# Percolation concentration for collective vacancy-assisted diffusion

**Student:** A donor attracts vacancies nearby. Why should there be a particular donor concentration at which diffusion becomes collective? More donors simply attract more vacancies.

**Lecturer:** The concentration marks a change in connectivity, not in the strength of attraction. Here are the premises.

1. Donors are placed at random in an unbounded crystal, independently of each other, with mean concentration $C$. Their positions form a Poisson process: the number in a volume $V$ has a Poisson distribution with mean $CV$, and the numbers in disjoint volumes are independent.
2. A vacancy is attracted wherever it lies within a distance $r$ of at least one donor. The attraction region is thus the union of equal spheres of radius $r$, which may overlap.
3. Vacancy transport is called collective if the attraction region contains a connected path of unlimited extent. A vacancy can then travel any distance without leaving the attraction of the donors.

The percolation concentration $C_p$ separates concentrations without such a path from concentrations with one.

**Student:** Then two donors cooperate when one lies inside the sphere of the other, at a distance up to $r$.

**Lecturer:** Premise 3 asks for less. The vacancy has to pass from one sphere to the next, so the spheres have to meet. If they share a point, the triangle inequality puts their centres at most $r+r=2r$ apart. Conversely, if the centres are at most $2r$ apart, the midpoint between them lies in both spheres. Two donors are therefore linked when their distance is at most $2r$.

**Student:** That settles pairs. Does a path through many spheres really correspond to a chain of linked donors?

**Lecturer:** Yes, in both directions. Given a chain, join successive donors by straight segments. Each half of a segment has length at most $r$ and lies in the sphere of its nearer donor, so the whole line stays in the attraction region.

Conversely, take a path of finite length in the region from one donor to another. It meets finitely many spheres. If no chain joined the two donors, these spheres would fall into two groups with no contact between them. The path would then be covered by two disjoint closed sets, each containing part of it, which is impossible for a connected path.

Call a set of donors joined by chains a cluster. A finite cluster has a bounded attraction region. An infinite cluster extends without limit, because a bounded volume contains finitely many donors. The question is now whether an infinite cluster exists.

## Why there is one threshold

**Student:** In a random crystal the answer could be "with probability one half". Then there would be no sharp concentration.

**Lecturer:** Remove the donors in any finite region. There are finitely many of them, and each has finitely many linked neighbours. An infinite cluster therefore breaks into finitely many pieces, at least one of which is infinite. Adding finitely many donors cannot destroy an infinite cluster, nor create one by joining finitely many finite clusters. So the existence of an infinite cluster does not depend on what happens in any finite region. Kolmogorov's zero–one law, which applies because disjoint boxes are independent, gives the event probability 0 or 1.

**Student:** It could still switch on, off and on again as $C$ rises.

**Lecturer:** Take a donor arrangement with concentration $C$ and add an independent Poisson arrangement with concentration $C'$. The result is Poisson with concentration $C+C'$, and all old links remain. An infinite cluster at $C$ therefore implies one at every higher concentration. There is one switching point, provided it is neither zero nor infinite. I shall prove both provisos.

First comes its dependence on $r$. Multiply all lengths by $\lambda$. The radius becomes $\lambda r$, the concentration becomes $C/\lambda^3$, and every link is preserved. The combination

$$\eta=\frac{4\pi r^3}{3}\,C$$

is unchanged. Any two systems with equal $\eta$ can be mapped onto each other in this way, so the threshold is a pure number $\eta_c$, and

$$C_p=\frac{\eta_c}{4\pi r^3/3}.$$

## The branching bound

**Student:** Scaling says nothing about the size of $\eta_c$. Why can it not be zero?

**Lecturer:** Put a donor at the origin. For a Poisson process the other donors keep the same distribution. The mean number linked directly to the origin is

$$m=\int_0^{2r}4\pi C s^2\,ds=\frac{4\pi(2r)^3}{3}\,C=8\eta .$$

Now count chains of $k$ links that start at the origin and visit $k$ distinct donors at $\mathbf x_1,\dots,\mathbf x_k$. Mecke's formula for Poisson points gives their mean number as

$$M_k=C^k\int d^3x_1\cdots\int d^3x_k\;\prod_{j=1}^{k}\Theta\!\left(2r-|\mathbf x_j-\mathbf x_{j-1}|\right),\qquad \mathbf x_0=0,$$

where $\Theta$ is 1 for a non-negative argument and 0 otherwise. Substitute the steps $\mathbf u_j=\mathbf x_j-\mathbf x_{j-1}$, a change of variables with unit Jacobian. The integral separates into $k$ equal factors:

$$M_k=\left[C\,\frac{4\pi(2r)^3}{3}\right]^k=m^k .$$

**Student:** I object. The neighbours of my neighbour are partly my own neighbours. You count them twice.

**Lecturer:** I do, and the double counting acts in the safe direction. Each donor in the cluster is the end of at least one chain without repeated donors. The number of chains is therefore at least the number of donors reached. Including the donor at the origin, the mean cluster size $S$ obeys

$$S\le\sum_{k=0}^{\infty}m^k=\frac{1}{1-m}\qquad (m<1).$$

This is the mean total population of a branching process in which each member has $m$ offspring on average.

**Student:** Show me that $M_2=m^2$ survives a calculation that keeps the overlap.

**Lecturer:** Write $D=2r$ and let the second donor of the chain lie at distance $s$ from the origin. The intermediate donor must lie within $D$ of both ends, in a lens made of two equal caps:

$$v(s)=2\int_{s/2}^{D}\pi(D^2-z^2)\,dz=\frac{\pi}{12}(4D+s)(2D-s)^2,\qquad 0\le s\le 2D .$$

Integrating over the position of the second donor gives

$$M_2=C^2\int_0^{2D}4\pi s^2\,v(s)\,ds=C^2\left(\frac{4\pi D^3}{3}\right)^2=m^2 .$$

The lens integral agrees with the product of independent steps.

**Student:** A finite mean for the donor at the origin is one thing. There are infinitely many donors elsewhere.

**Lecturer:** A finite mean size implies that the origin's cluster is infinite with probability zero. By Mecke's formula, the mean number of donors per unit volume that belong to infinite clusters is $C$ times this probability, which is zero. Space is a countable union of unit volumes, so with probability one there is no infinite cluster anywhere. The condition $m<1$ reads

$$C<C_b=\frac{1}{4\pi(2r)^3/3},$$

and no connected path of unlimited extent exists below $C_b$. In terms of the pure number, $\eta_c\ge 1/8$.

## Why the threshold is finite

**Student:** You have proved an absence. Perhaps the path never appears, however many donors there are.

**Lecturer:** Consider one flat layer of cubic boxes with side $b=2r/\sqrt6$. Two boxes that share a face form a block $b\times b\times 2b$ with diagonal $b\sqrt{1+1+4}=b\sqrt6=2r$. Any donor in one is therefore linked to any donor in the other. An unlimited face-connected set of occupied boxes then yields an infinite cluster of donors.

A box is empty with probability $q=e^{-Cb^3}$, independently of the others. Suppose the occupied boxes form no infinite face-connected set. Take a square of $L\times L$ boxes in the layer, together with all occupied sets that touch it. The whole is finite. By the duality of the square lattice it is surrounded by a ring of empty boxes, in which successive boxes share a side or a corner.

**Student:** And you bound the probability of that ring by counting rings?

**Lecturer:** Exactly so. A ring of $l$ boxes around the square cuts the row to the right of a chosen box in the square. It also passes to the left of that box, so the cut lies fewer than $l$ boxes away. This leaves fewer than $l$ positions for it. From there, the ring has at most 8 choices for its first step and at most 7 for each of the next $l-2$ steps, since it does not turn straight back. The last step closes it. The mean number of empty rings around the square is thus at most

$$\sum_{l>L} l\cdot 8\cdot 7^{\,l-2}q^l .$$

The index starts above $L$ because a ring around the square has more than $L$ boxes. With $t=7q<1$ the sum over all $l\ge1$ is

$$\frac{8}{7^2}\sum_{l=1}^{\infty}l\,t^l=\frac{8}{7^2}\,\frac{t}{(1-t)^2},$$

which is finite. Its tail therefore falls below 1 for sufficiently large $L$. The probability of an empty ring is at most the mean number of such rings, so with positive probability there is none. In that case an infinite occupied set exists. The zero–one law turns this positive probability into certainty for an infinite donor cluster.

The condition $7e^{-Cb^3}<1$ means $C>\ln 7/b^3$. Inserting $b$,

$$\eta_c\le\frac{4\pi r^3}{3}\,\frac{6\sqrt6\,\ln7}{8r^3}=\pi\sqrt6\,\ln 7 .$$

Altogether,

$$\frac18\le\eta_c\le\pi\sqrt6\,\ln7,$$

where the upper bound is 15.0. The threshold is positive and finite.

## The number in the formula

**Student:** That is a wide interval. Where does a definite value come from?

**Lecturer:** From a fourth premise: the numerical percolation threshold of equal, randomly placed, overlapping spheres, rounded to $\eta_c=$ 0.342. The argument above proves the scaling law and the two bounds; it does not compute this constant. With it,

$$C_p=\frac{\eta_c}{4\pi r^3/3},\qquad \frac{C_p}{C_b}=8\eta_c .$$

The ratio is 2.74. It is also the mean number of direct links per donor at the threshold, since $m=8\eta$.

**Student:** So a fraction 0.342 of the crystal lies inside attraction spheres at the threshold.

**Lecturer:** No. The quantity $\eta$ adds up the sphere volumes and counts overlaps repeatedly. A given point is unattracted if no donor lies within $r$ of it. To find the probability, place $N$ donors independently in a volume $N/C$. Each misses the sphere around the point with probability $1-\eta/N$, so

$$P_0=\lim_{N\to\infty}\left(1-\frac{\eta}{N}\right)^N=e^{-\eta}.$$

The attracted volume fraction is $1-e^{-\eta}$, which at the threshold equals 0.290.

**Student:** And if I insist on my first criterion, one donor inside the other's sphere?

**Lecturer:** Then the link distance is $r$ instead of $2r$. That is the same problem with spheres of radius $r/2$, and the threshold becomes $8C_p$. The factor is large enough that the link criterion has to be stated together with $r$.

## Illustration: arsenic in a model silicon lattice

**Student:** Put in numbers for arsenic in silicon, with $r$ equal to the fifth-neighbour distance.

**Lecturer:** I use a model crystal with the diamond structure and an assumed cubic lattice parameter $a=$ 0.54 nm. The attraction radius is likewise an assumption of the model. The lattice fixes $r$ and the number of sites per volume, while the donor positions remain Poisson as in premise 1.

**Student:** Which distance is the fifth?

**Lecturer:** Measure coordinates from one atom in units of $a/4$. Atoms on the same sublattice sit at $2(i,j,k)$ with $i+j+k$ even. Then $i^2+j^2+k^2$ is even too, and the squared distances are multiples of 8. Atoms on the other sublattice sit at $(1+2i,1+2j,1+2k)$, again with $i+j+k$ even. An odd square leaves remainder 1 on division by 8, so these squared distances leave remainder 3. The possible values in ascending order begin

$$3,\;8,\;11,\;16,\;19 .$$

They are realised by $(1,1,1)$, $(2,2,0)$, $(-3,1,1)$, $(4,0,0)$ and $(1,3,3)$. The fifth-neighbour distance is therefore

$$r=\frac{\sqrt{19}}{4}\,a,$$

which is 0.588 nm. One attraction sphere has the volume $4\pi r^3/3=$ 0.854 nm³.

| Quantity | Formula | Model value |
|---|---|---|
| Branching bound | $C_b=1/[4\pi(2r)^3/3]$ | 1.46 × 10²⁰ cm⁻³ |
| Percolation concentration | $C_p=\eta_c/(4\pi r^3/3)$ | 4.01 × 10²⁰ cm⁻³ |

**Student:** How much of that rests on your assumed lattice parameter?

**Lecturer:** Both concentrations scale as $a^{-3}$. The site fraction does not depend on $a$. The cubic cell holds 8 atoms, so

$$x_p=\frac{C_pa^3}{8}=\frac{6\,\eta_c}{19\sqrt{19}\,\pi},$$

or 0.789 percent of the sites.

**Student:** Then test me with two doping levels: 10²⁰ cm⁻³ and 5 × 10²⁰ cm⁻³.

**Lecturer:** The first lies below $C_b$. There $m=$ 0.683, and the mean cluster contains at most $1/(1-m)=$ 3.15 donors. The absence of an unlimited path follows from the branching bound alone, without the numerical value of $\eta_c$. The second lies above $C_p$, so with the fourth premise the attraction spheres of the model form a connected path of unlimited extent, and vacancy transport is collective in the sense of premise 3.

Both $C_p$ and $C_b$ fall as $r^{-3}$ when the attraction radius grows, so their ratio stays at 2.74. They are plotted against $r$ with $\eta_c=$ 0.342 held fixed, together with your two doping levels and the fifth-neighbour distance of the model crystal. At that distance the lower level lies below both curves and the higher level above both.

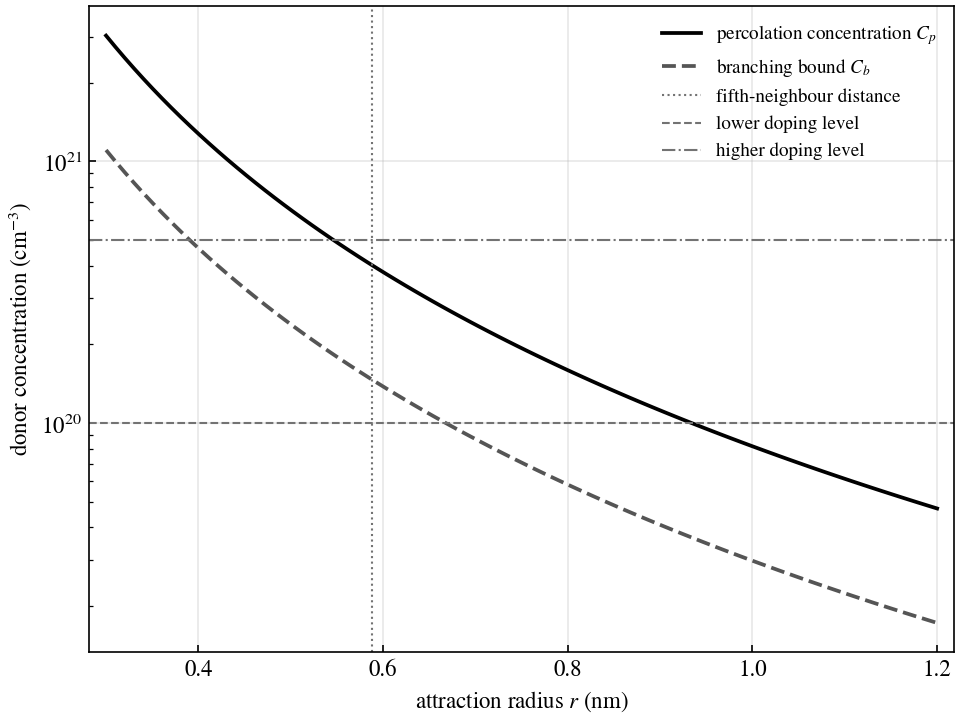

